# Emissivity enhancement by a reflecting plate

An opaque wafer of emissivity $\varepsilon$ faces a large, parallel, cold plate of reflectance $R_p$. The radiation leaving the wafer then corresponds to the apparent emissivity

$$\varepsilon_a=\frac{\varepsilon}{1-R_p(1-\varepsilon)} .$$

This page derives the formula, shows how far the plate suppresses an error in $\varepsilon$, and converts the remaining error into a temperature error of a pyrometer.

## Premises and conventions

All fluxes are spectral: they are powers per area and per wavelength interval, taken at one wavelength $\lambda$. The emissivity and the reflectance are the values at that wavelength.

1. **Geometry.** Wafer and plate are parallel planes, wide enough compared with their gap to be treated as infinite. Every ray leaving one face therefore meets the other.
2. **Uniformity.** Each face has a uniform temperature and uniform optical properties, so the fluxes do not depend on the position along it.
3. **Surfaces.** Both bodies are opaque. Both faces emit and reflect diffusely, so the radiance leaving a face is the same in all directions.
4. **Gap.** The medium in the gap has refractive index 1 and neither absorbs nor emits. The gap is taken to be so wide that interference and near-field transfer are left out, and fluxes add.
5. **Sources.** No lamp light at $\lambda$ enters the gap. The thermal emission of the two faces is the source of the radiation there.
6. **Steady field.** The temperatures stay constant while the radiation passes back and forth.
7. **Ranges.** $0<\varepsilon\le 1$ and $0\le R_p\le 1$.

The flux emitted by a black surface at temperature $T$ is given by Planck's law,

$$M(T)=\frac{2\pi hc^2}{\lambda^5}\,\frac{1}{e^{\theta/T}-1},\qquad \theta=\frac{hc}{\lambda k_B}.$$

The wafer has temperature $T$ and the plate has temperature $T_p$. The symbol $J$ denotes the total flux leaving the wafer, emitted plus reflected. The symbol $G$ denotes the flux arriving at the wafer. The apparent emissivity is defined as

$$\varepsilon_a=\frac{J}{M(T)} .$$

## Step 1: reflectances from emissivities

Kirchhoff's law states that a surface in local thermal equilibrium has equal emissivity and absorptance at each wavelength and in each direction. The wafer thus absorbs the fraction $\varepsilon$ of the incident flux. It transmits nothing, so energy conservation leaves the fraction $1-\varepsilon$ for reflection.

The same argument run backwards applies to the plate. It reflects the fraction $R_p$, absorbs $1-R_p$, and therefore has the emissivity $1-R_p$.

## Step 2: flux balance at each face

The flux leaving the wafer is its own emission plus the reflected part of what arrives:

$$J=\varepsilon M(T)+(1-\varepsilon)G. \tag{1}$$

By premise 1, all the flux $J$ reaches the plate, and all the flux leaving the plate reaches the wafer. The two faces have equal areas per unit cell of the gap, so no area ratio enters:

$$G=R_pJ+(1-R_p)M(T_p). \tag{2}$$

## Step 3: solution

Inserting (2) into (1) gives

$$J=\varepsilon M(T)+(1-\varepsilon)R_pJ+(1-\varepsilon)(1-R_p)M(T_p).$$

Collect the terms in $J$ and define

$$D=1-R_p(1-\varepsilon).$$

The denominator satisfies

$$D-\varepsilon=(1-R_p)(1-\varepsilon)\ge 0,$$

so $D\ge\varepsilon>0$ and the division is allowed:

$$J=\frac{\varepsilon M(T)+(1-\varepsilon)(1-R_p)M(T_p)}{D}. \tag{3}$$

Equal temperatures provide a check. For $T_p=T$ the numerator is

$$\left[\varepsilon+(1-\varepsilon)(1-R_p)\right]M(T)=D\,M(T),$$

so $J=M(T)$. This is the black-body flux that thermal equilibrium requires in a closed cavity.

## Step 4: the cold plate

In (3), the ratio of the plate's term to the wafer's term is

$$\delta=\frac{(1-\varepsilon)(1-R_p)}{\varepsilon}\,\frac{M(T_p)}{M(T)}
=\frac{(1-\varepsilon)(1-R_p)}{\varepsilon}\,\frac{e^{\theta/T}-1}{e^{\theta/T_p}-1}. \tag{4}$$

A plate is called cold here when $\delta\ll 1$. Dropping the plate's term then gives

$$\boxed{\;\varepsilon_a=\frac{\varepsilon}{1-R_p(1-\varepsilon)}\;} \tag{5}$$

With the term retained, $J/M(T)$ equals (5) multiplied by $1+\delta$.

## The same result from counting reflections

The wafer emits $\varepsilon M(T)$. A round trip consists of one reflection at the plate and one at the wafer, and it multiplies the flux by

$$q=R_p(1-\varepsilon).$$

After $N$ round trips the contributions leaving the wafer add up to

$$J_N=\varepsilon M(T)\sum_{n=0}^{N}q^n=\varepsilon M(T)\,\frac{1-q^{N+1}}{1-q}.$$

Since $\varepsilon>0$, $q<1$ and $q^{N+1}\to0$. The limit is $J=\varepsilon M(T)/(1-q)$, which is (5). The fraction of the final flux still missing after $N$ round trips is $q^{N+1}$.

The enhancement thus consists of the wafer's own radiation, returned by the plate and reflected again by the wafer. A wafer with lower emissivity reflects a larger fraction of the returned light, and for $0<R_p<1$ this partly compensates for its weaker emission.

## Bounds and limits

Subtracting (5) from 1 gives the distance from black-body behaviour:

$$1-\varepsilon_a=\frac{(1-R_p)(1-\varepsilon)}{D}. \tag{6}$$

The right-hand side is not negative, so $\varepsilon_a\le1$. Also $D\le1$, so $\varepsilon_a\ge\varepsilon$. The apparent emissivity lies between the wafer's own emissivity and that of a black body.

- **No reflection.** For $R_p=0$, $D=1$ and $\varepsilon_a=\varepsilon$.
- **Perfect reflector.** For $R_p\to1$ at fixed $\varepsilon>0$, $D\to\varepsilon$ and $\varepsilon_a\to1$.
- **Vanishing emissivity.** For $\varepsilon\to0$ at fixed $R_p<1$, $D\to1-R_p$ and $\varepsilon_a\to0$.

The last two limits do not commute. The approach to 1 therefore requires $1-R_p$ to be small compared with $\varepsilon/(1-\varepsilon)$. This follows from dividing (5) by (6), for $\varepsilon<1$ and $R_p<1$:

$$\frac{\varepsilon_a}{1-\varepsilon_a}=\frac{1}{1-R_p}\,\frac{\varepsilon}{1-\varepsilon}. \tag{7}$$

The plate multiplies the ratio of emissivity to its complement by $1/(1-R_p)$. If the apparent emissivity is to be $1-\eta$, with $0<\eta\le1-\varepsilon$, solving (7) for the plate gives

$$R_p=1-\frac{\eta}{1-\eta}\,\frac{\varepsilon}{1-\varepsilon}. \tag{8}$$

## Suppression of emissivity errors

Take the logarithm of (5) and write $D=1-R_p+R_p\varepsilon$:

$$\ln\varepsilon_a=\ln\varepsilon-\ln(1-R_p+R_p\varepsilon).$$

Differentiation at fixed $R_p$, followed by multiplication by $\varepsilon$, gives the factor that carries a small relative error of $\varepsilon$ over to $\varepsilon_a$:

$$S=\frac{\partial\ln\varepsilon_a}{\partial\ln\varepsilon}
=1-\frac{R_p\varepsilon}{D}=\frac{1-R_p}{1-R_p(1-\varepsilon)}. \tag{9}$$

For $R_p=0$ the factor is 1, and the error passes unchanged. For $R_p>0$ it is below 1, because $D$ exceeds $1-R_p$ by $R_p\varepsilon$. For $R_p\to1$ at fixed $\varepsilon$ it tends to zero.

The curve for $R_p$ = 0.97 climbs steeply at small $\varepsilon$ and then flattens close to 1, so that an error in a large $\varepsilon$ hardly changes $\varepsilon_a$. Plotted is the apparent emissivity (5) against the wafer's emissivity, with the plate's reflectance held fixed along each curve. Without reflection from the plate, $\varepsilon_a$ follows the straight line $\varepsilon_a=\varepsilon$.

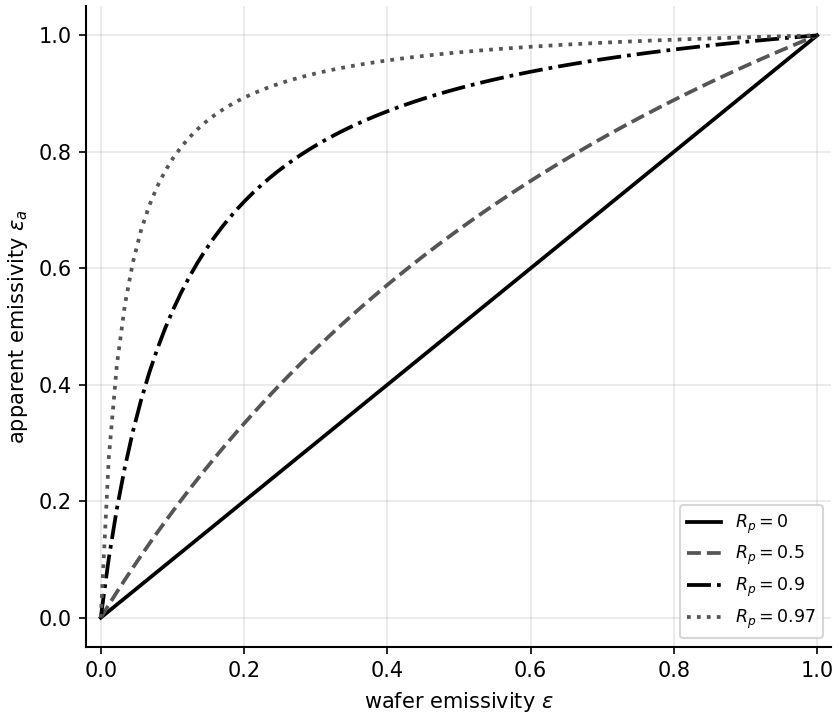

An error in the plate's reflectance behaves differently. Differentiation at fixed $\varepsilon$ gives

$$\frac{\partial\ln\varepsilon_a}{\partial R_p}=\frac{1-\varepsilon}{D}. \tag{10}$$

For $R_p\to1$ this tends to $(1-\varepsilon)/\varepsilon$, which is not zero for $\varepsilon<1$. The plate suppresses errors in the wafer's emissivity, while its own reflectance must be known.

## Apparent emissivity and heat loss

The net flux lost by the wafer is $J-G$, not $J$. From (2) and (3),

$$J-G=\frac{\varepsilon(1-R_p)}{D}\left[M(T)-M(T_p)\right]=\varepsilon S\left[M(T)-M(T_p)\right]. \tag{11}$$

As $R_p\to1$, the flux leaving the wafer rises to $M(T)$, but the net loss at this wavelength falls to zero. The apparent emissivity describes what a detector in the cavity receives. It must not be inserted as the emissivity in the wafer's heat balance.

## Temperature read by a pyrometer

A narrow-band pyrometer views the wafer through a hole in the plate. The hole's radius is taken to be so small compared with the gap that the hole leaves $G$ unchanged. By premise 3 the radiance entering the hole is $J/\pi$, so the signal is proportional to $\varepsilon_aM(T)$.

The instrument is set to an emissivity $\varepsilon_s$ and converts it by (5) into an apparent emissivity $\varepsilon_{a,s}$. Its reading $T_r$ is the temperature that reproduces the signal:

$$\varepsilon_{a,s}M(T_r)=\varepsilon_aM(T).$$

Inserting Planck's law and cancelling the common prefactor gives

$$e^{\theta/T_r}-1=\frac{\varepsilon_{a,s}}{\varepsilon_a}\left(e^{\theta/T}-1\right),$$

and hence

$$T_r=\frac{\theta}{\ln\!\left[1+\dfrac{\varepsilon_{a,s}}{\varepsilon_a}\left(e^{\theta/T}-1\right)\right]}. \tag{12}$$

For small errors, the logarithmic slope of Planck's law is needed:

$$m=\frac{d\ln M}{d\ln T}=\frac{\theta/T}{1-e^{-\theta/T}}.$$

The signal is fixed, so a change of the setting must satisfy $d\ln\varepsilon_{a,s}+m\,d\ln T_r=0$. With (9), a setting $\varepsilon_s=\varepsilon+\Delta\varepsilon$ produces to first order

$$\frac{T_r-T}{T}=-\frac{S}{m}\,\frac{\Delta\varepsilon}{\varepsilon}. \tag{13}$$

A setting that is too low gives a reading that is too high. The plate reduces this first-order error by the factor $S$.

## Numerical illustration: bare silicon above a gold plate

The model wafer of bare silicon has the assumed emissivity 0.68, and the model gold plate has the assumed reflectance 0.97. Both values are taken at the pyrometer wavelength of 950 nm. The wafer is at 1300 K and the plate at 300 K. The results below belong to this model.

**Is the plate cold?** Equation (4) gives $\delta$ = 1.9 × 10⁻¹⁹. Dropping the plate's emission changes $J$ by this relative amount.

**Apparent emissivity.** One round trip multiplies the flux by $q$ = 0.310, so $D=1-q$ = 0.690. Equation (5) gives

$\varepsilon_a$ = 0.68 / 0.690 = 0.9861.

The distance from a black body is 0.0139, compared with 0.320 without reflection from the plate. After three round trips, the fraction of the final flux still missing is $q^4$ = 0.0093.

**Wrong emissivity setting.** Let the instrument be set to 0.60 instead of 0.68. The table compares the gold plate with a cold plate that reflects nothing; in each case the instrument uses the correct plate reflectance.

| Quantity | $R_p=0$ | $R_p$ = 0.97 |
|---|---|---|
| Apparent emissivity of the wafer | 0.68 | 0.9861 |
| Apparent emissivity used by the instrument | 0.60 | 0.9804 |
| Error factor $S$ from (9) | 1 | 0.0435 |
| Reading $T_r$ from (12), in K | 1314.1 | 1300.6 |
| Error $T_r-T$ from (12), in K | 14.1 | 0.646 |
| First-order error from (13), in K | 13.1 | 0.571 |

The last two rows differ because (13) is linear in the emissivity error, whereas (12) takes the finite step into account. By (12), the gold plate reduces the temperature error by a factor of 21.9.

**Wrong plate reflectance.** Now let the emissivity setting be correct, but let the plate's reflectance have dropped to 0.96 while the instrument still uses 0.97. The true apparent emissivity is then 0.9815, and (12) gives an error of −0.516 K. The reading is too low, since the cavity delivers less radiation than the instrument expects.

**Plate needed for a closer approach.** For an apparent emissivity of 0.990, equation (8) requires a plate reflectance of 0.9785 with this wafer.